**Examiner:** A pyroelectric film sits on thick silicon, polar axis upright, electrodes short-circuited. We want $p$, the charge per electrode area and kelvin. One shortcut takes the free crystal's value. Another gives the film silicon's in-plane expansion but keeps the free crystal's axial expansion, $\alpha_3$. Which is better?

**Student:** The second. It gets at least one of the two expansions right.

**Examiner:** Here is a model crystal at 300 K, with constants roughly like those of lithium niobate. Follow the dotted silicon line in (d).

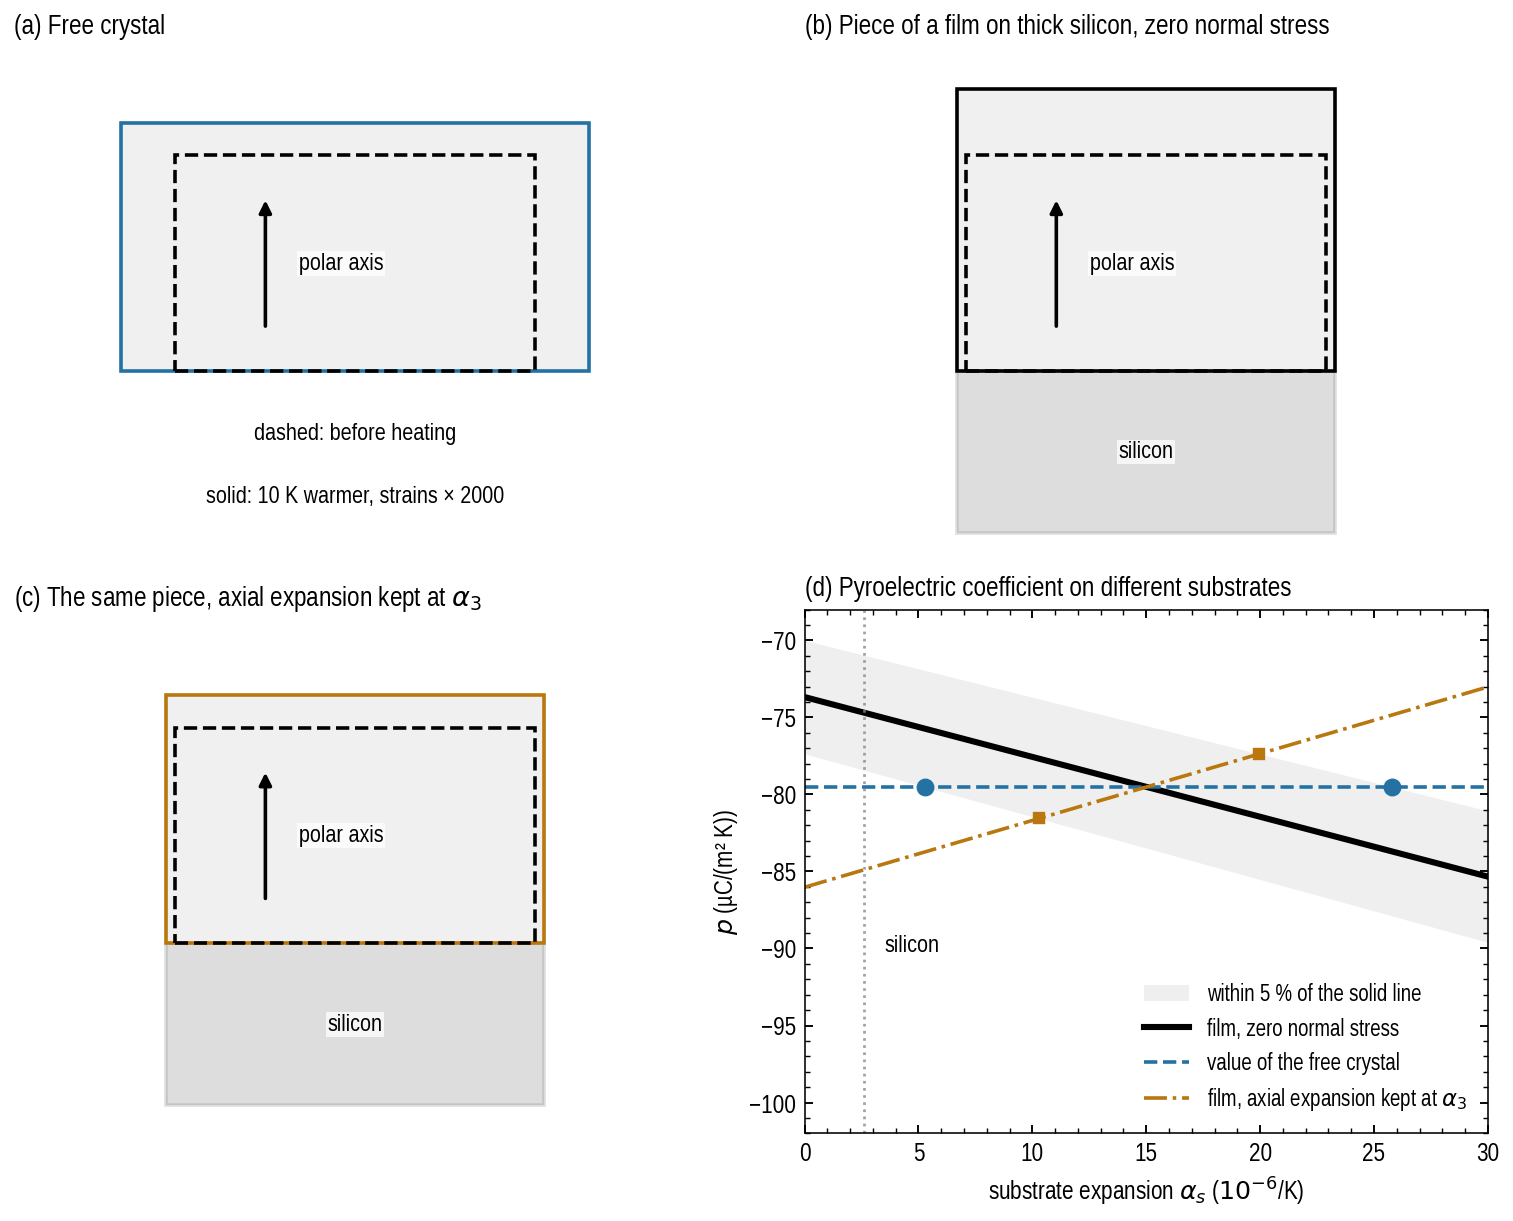

**Student:** The black line is the full result for the film, and blue is closer to it than orange. So I was wrong: correcting one expansion made things worse.

**Examiner:** Find the reason in the drawings.

**Student:** The top edges in (b) and (c). Held in at the sides, the film grows taller, because nothing presses on its top. My shortcut left out that extra height.

**Examiner:** What is it worth?

**Student:** On the silicon line, going from blue to orange removes in-plane expansion and lowers $p$ by about 5 µC/(m² K). Going from orange to black adds the extra height and raises it by about 10. The free value omits both changes, so its errors partly cancel.

**Examiner:** Then when may I use the free value for a film?

**Student:** If 5 % is acceptable, between the blue circles, where the blue line lies inside the grey band: substrate expansions from about 5 to $26\times10^{-6}$/K.

**Examiner:** And silicon?

**Student:** Just outside. The error is about 5 in 75, nearly 7 %.

**Examiner:** Does my second shortcut have a range too?

**Student:** Yes, between the orange squares, about half as wide. Both ranges contain the point where all three lines meet. There the substrate expands exactly as the free crystal would in plane, so you can read that expansion off the axis.

**Examiner:** Would you use these limits for another material?

**Student:** No. Its elastic and piezoelectric constants would tilt the lines differently, and its own expansion would move the crossing.